# Diffuson conductivity from a random walk of vibrational energy

## What I assume

I want the thermal conductivity of a solid in which vibrational energy wanders from atom to atom instead of travelling as a wave packet. My premises are these.

1. The solid is isotropic and homogeneous, with $n$ atoms per volume. It has $3n$ harmonic modes per volume, with frequencies that do not depend on temperature. The density of modes $g(\omega)$, per volume and per angular frequency, satisfies $\int g\,d\omega = 3n$.
2. The energy of a mode moves in straight flights. At a constant rate $1/\tau$, without memory, its direction is redrawn isotropically.
3. The mean flight length is the atomic spacing $d=n^{-1/3}$, the edge of a cube that holds one atom. The mean flight time is half a vibration period, $\tau=\pi/\omega$. The flight speed is therefore $u=d/\tau$.
4. A local temperature exists, it varies linearly over many flight lengths, and the heat fluxes of the modes add.

I use "minimum conductivity" as a name for the conductivity of this walk with no propagating channel beside it. The premises do not prove a lower bound for every solid.

## Step 1: diffusivity of one mode

Let $\mathbf u(t)$ be the flight velocity. Two velocities separated by a time $s$ are equal if no redraw has occurred, which has probability $e^{-s/\tau}$. After a redraw their scalar product averages to zero, so

$$\langle \mathbf u(t)\cdot\mathbf u(t+s)\rangle = u^2 e^{-s/\tau}.$$

The displacement is the time integral of the velocity. In its square, each separation $s$ occurs with weight $2(t-s)$:

$$\langle R^2\rangle = 2\int_0^t (t-s)\,u^2e^{-s/\tau}\,ds = 2u^2\left[\tau t-\tau^2\left(1-e^{-t/\tau}\right)\right].$$

In three dimensions $D=\lim_{t\to\infty}\langle R^2\rangle/(6t)$. The term linear in $t$ survives, and

$$D=\frac{u^2\tau}{3}=\frac{d^2}{3\tau}.$$

Inserting $d=n^{-1/3}$ and $\tau=\pi/\omega$ gives

$$\boxed{D(\omega)=\frac{n^{-2/3}\,\omega}{3\pi}}$$

I note where the factor 1/3 comes from. The flight lengths $s$ are exponentially distributed, so their mean square is

$$\int_0^\infty s^2\,\frac{e^{-s/d}}{d}\,ds=2d^2.$$

Independent hops of fixed length $d$ at the same mean rate would have mean square $d^2$. They would give $d^2/(6\tau)$, half the diffusivity. Premise 2 selects the exponential flights, and I keep that convention throughout.

## Step 2: from diffusivity to heat flux

Let $e(x)$ be the energy density of one mode type, varying linearly along $x$. Energy now at $x$ and moving at angle $\theta$ to the axis had its last redraw at $x-s\cos\theta$, where $s$ is exponentially distributed with mean $d$. It carries the density of that place. With $\mu=\cos\theta$, uniform on $[-1,1]$, the flux is

$$J=\frac12\int_{-1}^{1}d\mu\int_0^\infty ds\,\frac{e^{-s/d}}{d}\;u\mu\left[e(x)-s\mu\,\frac{de}{dx}\right].$$

The first term is odd in $\mu$ and vanishes. In the second, the average of $\mu^2$ is $1/3$ and the average of $s$ is $d$, so

$$J=-\frac{ud}{3}\frac{de}{dx}=-D\,\frac{de}{dx}.$$

This is the same $D$ as in step 1, because $ud=d^2/\tau$.

The density depends on position through the local temperature, hence $de/dx=(de/dT)(dT/dx)$. For a harmonic mode with Bose–Einstein occupation, the heat capacity is

$$c(\omega,T)=\frac{d}{dT}\,\frac{\hbar\omega}{e^{\hbar\omega/k_BT}-1}
=k_B\left[\frac{x/2}{\sinh(x/2)}\right]^2,\qquad x=\frac{\hbar\omega}{k_BT}.$$

The zero-point energy is constant and drops out of the derivative. Summing the fluxes over the modes and comparing with $J=-\kappa\,dT/dx$, I get

$$\kappa_{\rm diff}(T)=\int g(\omega)\,c(\omega,T)\,D(\omega)\,d\omega
=\frac{n^{-2/3}}{3\pi}\int g(\omega)\,\omega\,c(\omega,T)\,d\omega .$$

## Step 3: the high-temperature limit

As $x\to0$, $c\to k_B$. Define the mean frequency by

$$\omega_{\rm avg}=\frac{1}{3n}\int g(\omega)\,\omega\,d\omega .$$

The integral in $\kappa_{\rm diff}$ then becomes $3nk_B\omega_{\rm avg}$, and

$$\boxed{\kappa_\infty=\frac{n^{1/3}k_B}{\pi}\,\omega_{\rm avg}}$$

Within these premises the spectrum enters the limit through its mean frequency alone. Since $\sinh(x/2)>x/2$ for $x>0$, each mode has $c<k_B$ at finite temperature. Hence $\kappa_{\rm diff}(T)<\kappa_\infty$ for any spectrum of positive frequencies.

## Step 4: expressing the mean frequency through sound speeds

As a reference I take a Debye spectrum: one longitudinal and two transverse branches with $\omega=v_ik$, each holding $n$ modes per volume. The cutoff $k_D$ follows from the count

$$\int_0^{k_D}\frac{k^2}{2\pi^2}\,dk=\frac{k_D^3}{6\pi^2}=n,\qquad k_D=(6\pi^2n)^{1/3}.$$

The mean frequency of one branch is

$$\frac{\int_0^{k_D}v_ik^3\,dk}{\int_0^{k_D}k^2\,dk}=\frac34\,v_ik_D .$$

The three branches hold equal numbers of modes, so their average contains the arithmetic mean speed. I therefore define

$$v_s=\frac{v_L+2v_T}{3},\qquad \omega_D=v_sk_D,\qquad k_B\Theta_D=\hbar\omega_D .$$

With this convention the Debye reference has $\omega_{\rm avg}=\tfrac34\omega_D$, even when $v_L\neq v_T$.

For another spectrum I write $\omega_{\rm avg}=r\,\omega_D$, which is the same as $\hbar\omega_{\rm avg}=r\,k_B\Theta_D$. Since $(6\pi^2)^{1/3}/\pi=(6/\pi)^{1/3}$,

$$\boxed{\kappa_\infty=r\left(\frac6\pi\right)^{1/3}n^{2/3}k_Bv_s}$$

The Debye value $r=3/4$ gives a prefactor of 0.931. For a softer spectrum I use an assumed ratio $r=$ 0.61, and the prefactor drops to 0.757.

## Step 5: comparison with the Cahill–Pohl model

The Cahill–Pohl model keeps the flight time $\tau=\pi/\omega$ but lets the energy fly at the sound speed $v_i$. The mean flight length becomes $\pi v_i/\omega$, half a wavelength. The formula $D=u^2\tau/3$ from step 1 then gives

$$D_{\rm CP}=\frac{\pi v_i^2}{3\omega}=\frac{\pi v_i}{3k}.$$

With the Debye count of step 4 and $c\to k_B$,

$$\kappa_{\rm CP}=\sum_i k_B\int_0^{k_D}\frac{k^2}{2\pi^2}\,\frac{\pi v_i}{3k}\,dk
=\sum_i\frac{k_Bv_ik_D^2}{12\pi}
=\frac12\left(\frac\pi6\right)^{1/3}n^{2/3}k_B\,(v_L+2v_T).$$

Because $v_L+2v_T=3v_s$, the prefactor of $n^{2/3}k_Bv_s$ is 1.21. The ratio of the two high-temperature results is

$$\frac{\kappa_\infty}{\kappa_{\rm CP}}=\frac{2r}{3}\left(\frac6\pi\right)^{2/3}.$$

| Spectrum in the diffuson model | $r$ | Prefactor of $n^{2/3}k_Bv_s$ | Percent below Cahill–Pohl |
|---|---|---|---|
| Debye | 3/4 | 0.931 | 23 |
| Softer, assumed | 0.61 | 0.757 | 37 |

The first row isolates the change of flight length, since both models there use the same spectrum. The second row adds the lower mean frequency.

The frequency dependence shows where the difference arises. For one branch with speed $v$,

$$\frac{D_{\rm CP}}{D}=\left(\frac{\pi v}{\omega d}\right)^2 .$$

The two diffusivities are equal when half a wavelength equals $d$. This happens at the fraction $(\pi/6)^{1/3}$ of the branch cutoff $vk_D$, or 0.806. Below that frequency the Cahill–Pohl flight is longer than the atomic spacing and its diffusivity is larger; above it the order is reversed.

## Step 6: a spectrum for finite temperature

At finite temperature the mean frequency no longer suffices, and I need a shape for $g$. I assume a single quadratic spectrum with the chosen mean:

$$g(\omega)=\frac{9n\,\omega^2}{\omega_c^3}\quad(0<\omega<\omega_c),\qquad \omega_c=\frac43\,\omega_{\rm avg}.$$

It integrates to $3n$, and its mean is $\tfrac34\omega_c=\omega_{\rm avg}$. Inserting it into step 2 and dividing by $\kappa_\infty$ gives

$$\frac{\kappa_{\rm diff}(T)}{\kappa_\infty}=\frac{4}{x_c^4}\int_0^{x_c}x^3\left[\frac{x/2}{\sinh(x/2)}\right]^2dx,\qquad x_c=\frac{\hbar\omega_c}{k_BT}.$$

For small $x$ the bracket squared is $1-x^2/12+\dots$, so the ratio starts as $1-x_c^2/18$.

## Numerical illustration: a model amorphous gate oxide

I apply the result to a model amorphous gate oxide at 300 K. Its parameters are assumed: $n=$ 8 × 10²² cm⁻³, $v_L=$ 5500 m/s and $v_T=$ 3000 m/s. I keep the assumed $r=$ 0.61 and the quadratic spectrum of step 6. I calculate the conductivity of the oxide itself, without interface resistances.

- The atomic spacing is $d=$ 0.232 nm.
- The mean speed is $v_s=$ 3830 m/s, which gives $\Theta_D=$ 492 K.
- The mean frequency is $\omega_{\rm avg}=$ 3.93 × 10¹³ s⁻¹, and a mode at this frequency has $D=$ 0.224 mm²/s.
- The high-temperature limit is $\kappa_\infty=$ 0.744 W/(m K). The Cahill–Pohl limit for the same $n$, $v_L$ and $v_T$ is 1.19 W/(m K).
- At 300 K, $x_c=$ 1.33. The integral of step 6 gives a ratio of 0.907, whereas its first two terms, $1-x_c^2/18$, give 0.901.

The diffuson conductivity of this model oxide at 300 K is therefore

$\kappa_{\rm diff}=$ **0.675 W/(m K)**.

The two-term approximation falls increasingly below the full conductivity as the oxide cools, while on heating both curves approach $\kappa_\infty$ from below. The plot shows $\kappa_{\rm diff}(T)$ from the integral of step 6 and $\kappa_\infty(1-x_c^2/18)$, with $n=$ 8 × 10²² cm⁻³, $v_L=$ 5500 m/s, $v_T=$ 3000 m/s and $r=$ 0.61 held fixed.

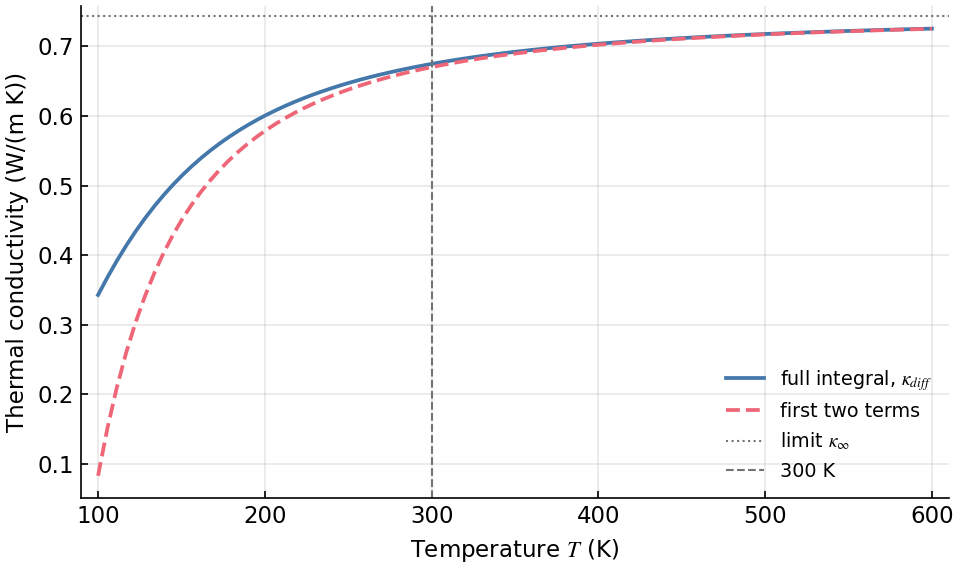

